Why does the prefactor ħω/π give the wrong splitting for the lowest tunnelling doublet?

QUESTION

I model an interstitial oxygen atom in silicon that moves on a straight line, a diameter joining two opposite off-centre sites. The potential V(x) is smooth and even, V(±a) = 0, V″(±a) = mω², and V > 0 everywhere else. I want the splitting ΔE₀ of the lowest doublet to leading order as ħ → 0.

The attempt below is WRONG: its result disagrees with the instanton prefactor. Which line is at fault, and how big is the error?

(1) Let ψ be the real, normalised state localised at +a, with ψ(0) > 0. I combine its Schrödinger equation with those of [ψ(x) ± ψ(−x)]/√2 and integrate over x > 0. To leading order this gives
ΔE = (2ħ²/m) ψ(0) ψ′(0).

(2) I set E = ħω/2 and define |p| by |p|²/m = 2|V − E|. Between the turning points of the right well I take ψ = C |p|^(−1/2) cos(phase). Replacing cos² by 1/2 and using the period 2π/ω, normalisation gives C² = 2mω/π.

(3) The connection formula at the inner turning point b halves the amplitude, so in the barrier
ψ(x)² = [mω/(2π|p|)] exp[−(2/ħ) ∫ from x to b of |p| dx′].

(4) With ψ′(0) = |p(0)| ψ(0)/ħ, line (1) becomes
ΔE₀ = (ħω/π) exp(−J/ħ), J = ∫ from −b to b of |p| dx.

(5) Expanding J for small E, I get
ΔE₀ = (2ħω/π) √(e mωa²/ħ) exp(A − S₀/ħ)   [WRONG]
where
S₀ = ∫ from −a to a of P dx,
A = ∫ from 0 to a of [mω/P − 1/(a − x)] dx,
and P(x) is |p| at E = 0.

ANSWER

Lines (2) and (3) are at fault together: for the ground state neither the cosine normalisation nor the connection formula is justified. Your result is too small by the factor √(e/π), and the mended one is

ΔE₀ = 2ħω √(mωa²/(πħ)) exp(A − S₀/ħ).

The symptom

Close to +a the well is harmonic, so your tail can be compared with a known eigenfunction. Let y = a − x, l = √(ħ/(mω)) and ε = E/(ħω). The turning point lies at y₀ = l√(2ε). For y ≫ y₀, still in the harmonic region,

(6) (1/ħ) ∫ from y₀ to y of |p| dy′ = y²/(2l²) − ε/2 − ε ln(2y/y₀).

For the ground state, ε = 1/2 and y₀ = l. Line (3) then gives

ψ² = [√e/(πl)] exp(−y²/l²),

while the normalised oscillator ground state has

φ₀² = [1/(√π l)] exp(−y²/l²).

The shapes agree, but the heights differ by φ₀²/ψ² = √(π/e) = 1.075. By line (1) the splitting is quadratic in the tail, so it inherits this factor.

Why lines (2) and (3) fail

Line (2) needs a stretch of the well, many wavelengths long, on which the cosine form holds and cos² averages to 1/2. For the ground state the turning points sit at y = ±l, and l is also the width of the wavefunction. Letting ħ → 0 shrinks both together, so the mismatch stays, and the connection formula in line (3) fails for the same reason.

The mended derivation

Keep line (1), but take the tail from the oscillator eigenfunction. This also covers the excited doublets, with ε = n + 1/2 and n fixed as ħ → 0. For y ≫ l,

φₙ² = 2ⁿ (y/l)²ⁿ exp(−y²/l²) / (√π l n!).

Carry this tail to x = 0 with the barrier form |p|^(−1/2) exp(−∫|p|dx/ħ). Away from the well, |p| = P − mE/P to first order in E, so

(7) (1/ħ) ∫ from 0 to a − y of |p| dx = S₀/(2ħ) − y²/(2l²) − ε[A + ln(a/y)].

Join the two forms where l ≪ y ≪ (l²a)^(1/3). This window opens as l/a → 0, and in it the cubic term of V drops out of the exponent. With p₀ = P(0),

ψ(0)² = (mωy/p₀) φₙ(y)² exp{−S₀/ħ + y²/l² + (2n + 1)[A + ln(a/y)]}.

Every power of y cancels, as it must for an arbitrary joining point. Inserting this in ΔE = (2ħ/m) p₀ ψ(0)² gives

(8) ΔEₙ = [2ħω/(√π n!)] 2ⁿ (mωa²/ħ)^(n+1/2) exp[(2n + 1)A − S₀/ħ].

For n = 0 this is the result stated at the top.

In imaginary time τ, the path with m dx/dτ = P and x(0) = 0 obeys ωτ − ln[a/(a − x)] → A as x → a. It therefore approaches the minimum as a − x → a exp(A) exp(−ωτ). The instanton supplies both ingredients: S₀ is its action, and exp(A) is the amplitude of its approach.

Relation to your formula

Adding (6) and (7) and doubling gives J at any ε:

exp(−J/ħ) = [2mωa² e (exp A)²/(εħ)]^ε exp(−S₀/ħ).

Dividing (8) by (ħω/π) exp(−J/ħ) leaves

gₙ = √(2π) (n + 1/2)^(n+1/2) exp(−n − 1/2) / n!.

So g₀ = √(π/e), and g₁ = 1.028. The shape of V has dropped out of this correction.

Size of the error for the oxygen model

Take the quartic well V = mω²(x² − a²)²/(8a²). Then A = ln 2, S₀ = 2mωa²/3, and (8) gives ΔEₙ = ΔE₀ (8mωa²/ħ)ⁿ/n!.

The mass is 16 amu. I assume a = 0.3 Å and ħω = 50 meV, so the numbers belong to this model and not to silicon. They give S₀/ħ = 11.5 and a barrier of 108 meV, which lies above the harmonic energy 3ħω/2 of the n = 1 doublet. As frequencies ΔE/h:

Your line (5), wrong: 1.09 GHz
Mended, n = 0: 1.17 GHz
Mended, n = 1: 161 GHz

Your value is low by 7.0%.

A trap when you check this numerically

Diagonalising the same quartic Hamiltonian on a grid gives 1.06 GHz for n = 0, which is closer to your wrong value than to the mended one. That does not rescue lines (2) and (3), because both formulas are leading-order results and the next term in ħ/S₀ also matters here.

To remove that term, let R be the diagonalised splitting divided by the mended formula:

S₀/ħ = 12: R = 0.9127
S₀/ħ = 16: R = 0.9356

Fitting R = c + d ħ/S₀ to the two values gives c = 1.004. The same fit with your formula in the denominator gives 1.080. With the mended prefactor the fitted c differs from 1 by 0.4%, and with yours it differs from 1 by about the factor √(π/e).

The mended formula and yours are compared here with the diagonalised n = 0 splitting of the quartic well, as ratios plotted against ħ/S₀. The straight lines are the fits through S₀/ħ = 12 and 16, continued to ħ/S₀ = 0, and the rightmost pair of points is the oxygen model, which was not used in the fits. At all the plotted points your formula gives the ratio closer to 1, but its line crosses 1 and ends at 1.08, while the line for the mended formula ends close to 1.

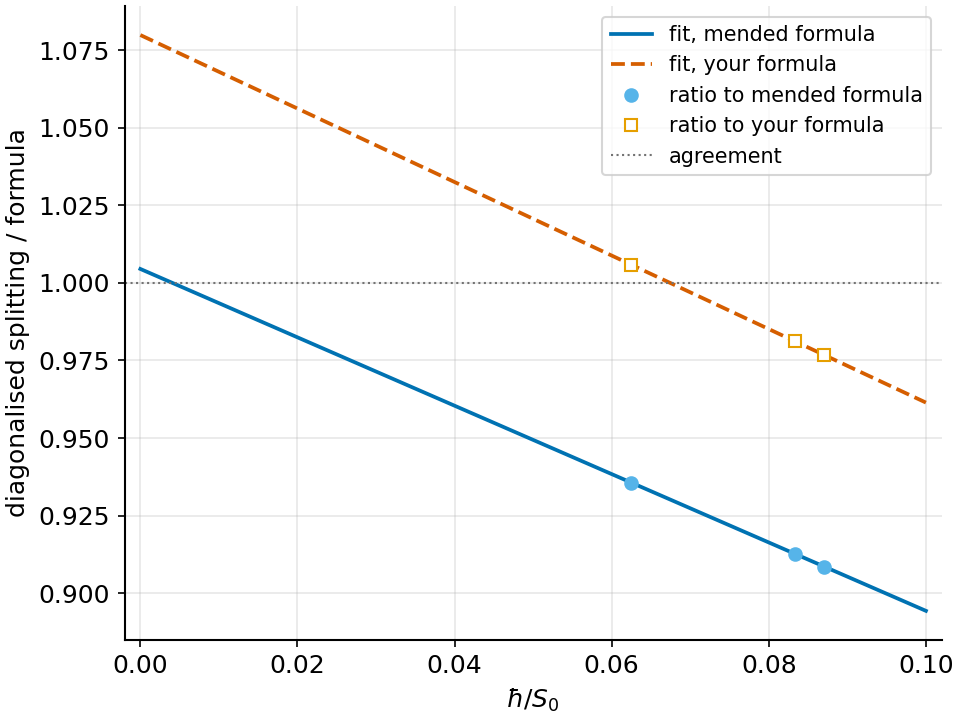

